PAULI SUPPRESSION OF SHOT NOISE IN A BALLISTIC MOSFET

An n-channel ballistic MOSFET sends electrons from the source over a potential barrier and on to the drain. The Pauli principle limits each quantum state to one electron, and this makes the stream over the barrier more regular than a stream of independent arrivals. The problems below turn that statement into a formula for the noise. At each line marked PREDICT, stop and commit yourself to an answer before you read on.

Conventions. q > 0 is the elementary charge, k is Boltzmann's constant and T the temperature of the contacts. Currents are counted as positive magnitudes. Energies are measured from the barrier top and written as x = E/kT. The source Fermi level lies at η in these units, so η > 0 means that it lies above the barrier top. S is the one-sided spectral density of the current at low frequency, and the Fano factor is φ = S/(2qI). The normalised Fermi integrals are

F_j(η) = (1/Γ(j+1)) ∫₀^∞ xʲ dx / (1 + exp(x − η)) for j > −1,

and dF_j/dη = F_(j−1) extends them to j = −1.

Premises.
(a) An electron whose energy of forward motion exceeds the barrier top is transmitted with probability 1; below the top it is reflected with probability 1.
(b) The barrier is fixed: it does not respond to the charge passing over it.
(c) The source is in equilibrium, with occupancy f = 1/(1 + exp(E/kT − η)) at total energy E.
(d) The drain injects no electrons. Problem 7 lifts this premise.
(e) During a long time τ, one spin state of one mode supplies τ dE/h time slots in the energy window dE. Each slot holds one electron with probability f and none with probability 1 − f, independently of the other slots.

PROBLEM 1. One slot, then many

A slot holds n electrons, where n is 0 or 1 and the probability of n = 1 is f. Find the mean and the variance of n. Then find the ratio of variance to mean for the total count N in M independent slots of equal f.

PREDICT: what must the variance be when f = 1?

Solution. A slot that is certainly full does not fluctuate, so the variance must vanish at f = 1. The calculation confirms it. The mean is ⟨n⟩ = f. Since n is 0 or 1, n² = n, and so ⟨n²⟩ = f as well. Hence

var(n) = f − f² = f(1 − f).

Means add, and for independent slots variances add too:

⟨N⟩ = M f,  var(N) = M f(1 − f),  var(N)/⟨N⟩ = 1 − f.

For f → 0 the ratio tends to 1, the value of a Poisson count. At any f, the variance of N is 1 − f times that of a Poisson count with the same mean.

PROBLEM 2. From counts to current noise

Take one one-dimensional subband with two spin states and its bottom at the barrier top. Find I and S as integrals over energy, and write φ as their ratio.

PREDICT: f falls with energy. Which electrons will be the noisier ones, relative to the current they carry: those near the barrier top or those far above it?

Solution. First relate S to the charge Q that passes in the time τ. Let C(s) be the autocorrelation function of the current fluctuation. Then

var(Q) = ∫₀^τ ∫₀^τ C(t − t′) dt dt′ → τ ∫ C(s) ds

when τ is long compared with the correlation time. The one-sided density at low frequency is S = 2 ∫ C(s) ds, so

S = 2 var(Q)/τ.

As a check on the factor 2, take a Poisson stream. It has var(Q) = q²⟨N⟩ = q I τ, which gives S = 2qI and φ = 1.

Now fill in the slots. A window dE supplies 2τ dE/h slots, counting both spins. By premise (a), each filled slot above the barrier delivers the charge q, and reflected electrons deliver none. Problem 1 then gives

I = (2q/h) ∫₀^∞ f dE,
S = (4q²/h) ∫₀^∞ f(1 − f) dE.

Dividing S by 2qI,

φ = ∫₀^∞ f(1 − f) dx / ∫₀^∞ f dx = 1 − ∫₀^∞ f² dx / ∫₀^∞ f dx.

The last term is the occupancy averaged with the current as weight. Thus φ is 1 minus the mean occupancy of the slots that carry the current.

The prediction is settled by the local ratio 1 − f. It grows with energy, so the electrons far above the barrier are noisier per unit of current, and those near the top are the quieter ones.

PROBLEM 3. The one-dimensional Fano factor

Evaluate both integrals of Problem 2. Find the limits of φ for η → −∞ and for η → +∞.

PREDICT: f(1 − f) is closely related to a derivative of f. Which one, and what does that make of the integral?

Solution. Differentiating f = 1/(1 + exp(x − η)) gives

−df/dx = exp(x − η)/(1 + exp(x − η))² = f(1 − f).

The noise integral is therefore the drop of f from the barrier top to infinity:

∫₀^∞ f(1 − f) dx = f(0) = 1/(1 + exp(−η)) = F_(−1)(η).

For the current, write f = exp(η − x)/(1 + exp(η − x)), which is minus the derivative of ln(1 + exp(η − x)). Hence

∫₀^∞ f dx = ln(1 + exp(η)) = F_0(η).

The one-dimensional result is

φ₁(η) = F_(−1)(η)/F_0(η) = 1 / [(1 + exp(−η)) ln(1 + exp(η))].

For η → −∞ put z = exp(η). Then φ₁ = z/[(1 + z) ln(1 + z)], and with ln(1 + z) = z − z²/2 + … this becomes

φ₁ = 1 − z/2 + …

The slots above the barrier top are then so sparsely filled that the Poisson value returns. For η → +∞ the noise integral tends to 1 while ln(1 + exp(η)) divided by η tends to 1, so that η φ₁ → 1. The noise itself saturates, while the current keeps growing.

Between the limits φ₁ falls steadily. To see this, differentiate its reciprocal:

d(1/φ₁)/dη = 1 − exp(−η) ln(1 + exp(η)).

Since ln(1 + z) < z for z > 0, the right side is positive. Hence 1/φ₁ rises and φ₁ falls with η.

PROBLEM 4. Noise as the slope of the current

Show that φ = d ln I/dη. Show that this also holds for a set of modes whose subband bottoms lie at fixed heights u above the barrier top, in units of kT. Then express S through the slope g = dI/dψ, where ψ is the electrostatic potential at the barrier top.

PREDICT: raising η by a small amount fills the slots a little more. Which slots gain most: empty ones, full ones or half-filled ones?

Solution. In a mode with bottom at u, let x be the energy of forward motion. Its occupancy is f = 1/(1 + exp(x + u − η)). This depends on x and η through their difference, so

∂f/∂η = −∂f/∂x = f(1 − f).

The product f(1 − f) is largest at f = 1/2, so the half-filled slots gain most. In every slot the gain per unit of η equals the variance, and that is why a slope can measure noise.

The integration limits x = 0 and x = ∞ do not depend on η. Summing over modes,

dI/dη = (2qkT/h) Σ ∫₀^∞ f(1 − f) dx = S/(2q).

Division by I gives

φ = (1/I) dI/dη = d ln I/dη.

Raising ψ by dψ lowers the barrier for electrons by q dψ and so raises η by q dψ/kT. Therefore g = (q/kT) dI/dη, and

S = 2q dI/dη = 2kT g.

PROBLEM 5. Current of a two-dimensional channel

The channel now has a large width W and one occupied quantum-well subband with parabolic in-plane energy and effective mass m. The barrier varies along the channel and is uniform across it, so the transverse wavenumber k_y is conserved. Find I.

PREDICT: the single subband gave F_0. Will the sum over transverse modes raise or lower the index of the Fermi integral?

Solution. The interval dk_y contains W dk_y/(2π) modes. Define the thermal wavenumber κ = √(2mkT)/ħ and put k_y = κt. The transverse energy is then t² in units of kT, which plays the part of u in Problem 4. Each mode carries the current of Problem 3 with η replaced by η − t²:

I = (2qkT/h) (Wκ/2π) ∫₋∞^∞ ln(1 + exp(η − t²)) dt.

Put y = t² and integrate by parts. The boundary terms vanish, and

∫₀^∞ y^(−1/2) ln(1 + exp(η − y)) dy = 2 ∫₀^∞ y^(1/2) dy/(1 + exp(y − η)) = 2 Γ(3/2) F_(1/2)(η) = √π F_(1/2)(η).

The result is

I = q kT κ W F_(1/2)(η) / (√π h).

The index has risen by 1/2, because the number of modes with transverse energy below y grows as √y.

PROBLEM 6. The two-dimensional Fano factor

Find φ for the channel of Problem 5 and its two limits. Decide whether it is larger or smaller than φ₁ at the same η.

PREDICT: can you write the answer down without a new integral?

Solution. Yes. The prefactor of I does not contain η, so Problem 4 and dF_(1/2)/dη = F_(−1/2) give at once

φ₂(η) = F_(−1/2)(η)/F_(1/2)(η).

For η → −∞ expand the occupancy in powers of z = exp(η). This gives F_j = z − z²/2^(j+1) + …, and hence

φ₂ = 1 − z/(2√2) + …

The limit is again 1, with a smaller first correction than the z/2 of one dimension.

For η → +∞ put x = ηs. The occupancy becomes a step that ends at s = 1, so F_j(η)/η^(j+1) tends to 1/Γ(j+2). Therefore

η φ₂ → Γ(5/2)/Γ(3/2) = 3/2.

PREDICT: the degenerate limits are 1/η and 3/(2η). Why should the wide channel be the noisier one?

A mode with transverse energy t² has its own Fano factor φ₁(η − t²). The noises of independent modes add, so φ₂ is the average of these factors with the mode currents as weights. Problem 3 showed that φ₁ falls as its argument rises. Every mode with t ≠ 0 thus has a Fano factor above φ₁(η), and so φ₂(η) > φ₁(η). Transverse motion uses up energy, which leaves the slots of those modes less full.

η, the source Fermi level measured from the barrier top in units of kT, is varied in the figure, which shows φ₁ and φ₂ without drain injection. Both curves start close to the Poisson value and fall as η rises, with φ₂ above φ₁ throughout.

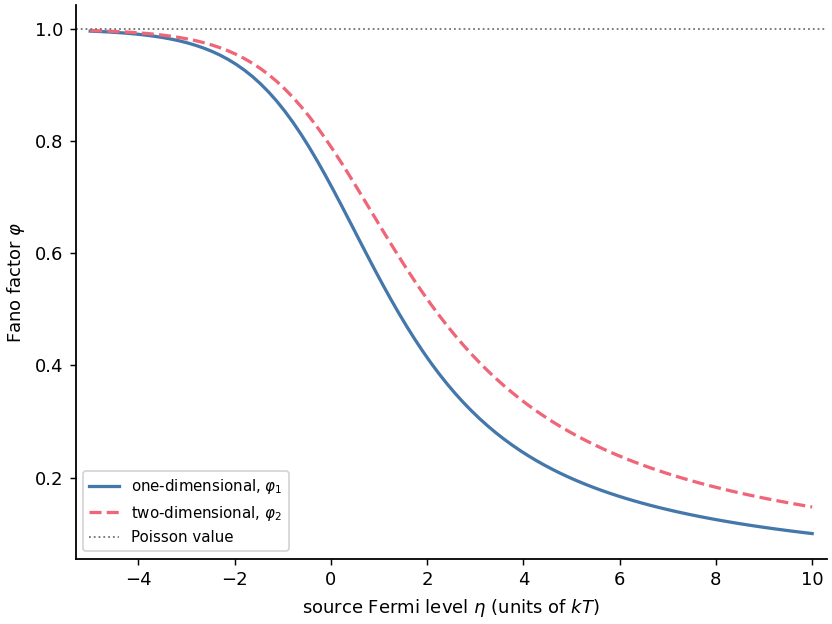

Values from the two formulas:

η = −3: φ₁ = 0.976, φ₂ = 0.983
η = 0: φ₁ = 0.721, φ₂ = 0.791
η = 5: φ₁ = 0.198, φ₂ = 0.280

PROBLEM 7. Letting the drain inject

Lift premise (d). A drain voltage V lowers the drain Fermi level by qV. Let I₊(η) be the current that the source alone would send, and write I₊′ for its derivative. Find the net current and the noise, and check the case V = 0 against the Johnson–Nyquist theorem.

PREDICT: when two opposite streams cancel in the mean, do their noises cancel as well?

Solution. The drain has η_D = η − qV/kT. Its electrons above the barrier reach the source with probability 1, in slots of backward motion that are filled independently of the forward ones. Means subtract, while variances add:

I = I₊(η) − I₊(η_D),
S = 2q [I₊′(η) + I₊′(η_D)].

The noises do not cancel. At V = 0 the current is zero and S = 4q I₊′(η). The conductance there is G = dI/dV = (q/kT) I₊′(η), so that

S = 4kT G.

This is the Johnson–Nyquist theorem for a conductor in equilibrium, and it confirms the prefactor of S. For the two-dimensional channel the Fano factor at V > 0 is

φ = [F_(−1/2)(η) + F_(−1/2)(η_D)] / [F_(1/2)(η) − F_(1/2)(η_D)].

As V grows, η_D → −∞, both drain terms vanish, and φ returns to φ₂.

PROBLEM 8. An InGaAs quantum-well FET at η = 5

Model an InGaAs quantum-well FET as the channel of Problem 5, with one subband and an assumed effective mass of 0.05 free-electron masses. The temperature is 300 K, the width 1000 nm and the drain voltage 0.5 V. The source Fermi level lies 5kT above the barrier top. Find the Fano factor, the current and the noise, and test whether drain injection may be dropped.

PREDICT: which of these answers would change if the assumed mass were different?

Solution. The mass enters I and S through κ and cancels from their ratio. The Fano factor without drain injection therefore depends on η alone:

φ₂(5) = F_(−1/2)(5)/F_(1/2)(5) = 2.47 / 8.84 = 0.280.

The Pauli principle leaves a fraction 0.280 of the Poisson noise. By Problem 2, extended to the sum over modes, the current-weighted mean occupancy is 1 − φ₂ = 0.720. The degenerate limiting form 3/(2η) would give 0.300, which is too high by 7.3 percent of φ₂. The one-dimensional formula would give 0.198, which is too low for this wide channel.

Next the current. The thermal wavenumber is κ = 0.184 nm⁻¹, and Problem 5 gives

I = q kT κ W F_(1/2)(5)/(√π h) = 0.920 mA.

A Poisson stream of this current would have 2qI = 2.95 × 10⁻²² A²/Hz. The model transistor has

S = 2qI φ₂ = 8.25 × 10⁻²³ A²/Hz.

The slope form of Problem 4 gives the same noise from g = qIφ₂/kT = 9.96 mA/V through S = 2kT g.

Last, the drain. Its Fermi level lies at η_D = 5 − qV/kT = −14.3, far enough below the barrier top that the formula of Problem 7 raises the Fano factor by a relative amount of 3.1 × 10⁻⁷. Premise (d) holds to that accuracy.

The values of I, S and g rest on the assumed mass and belong to the model. The value φ₂ = 0.280 follows from η = 5 and the premises of unit transmission above a fixed barrier, a parabolic single subband and an equilibrium source with no drain injection.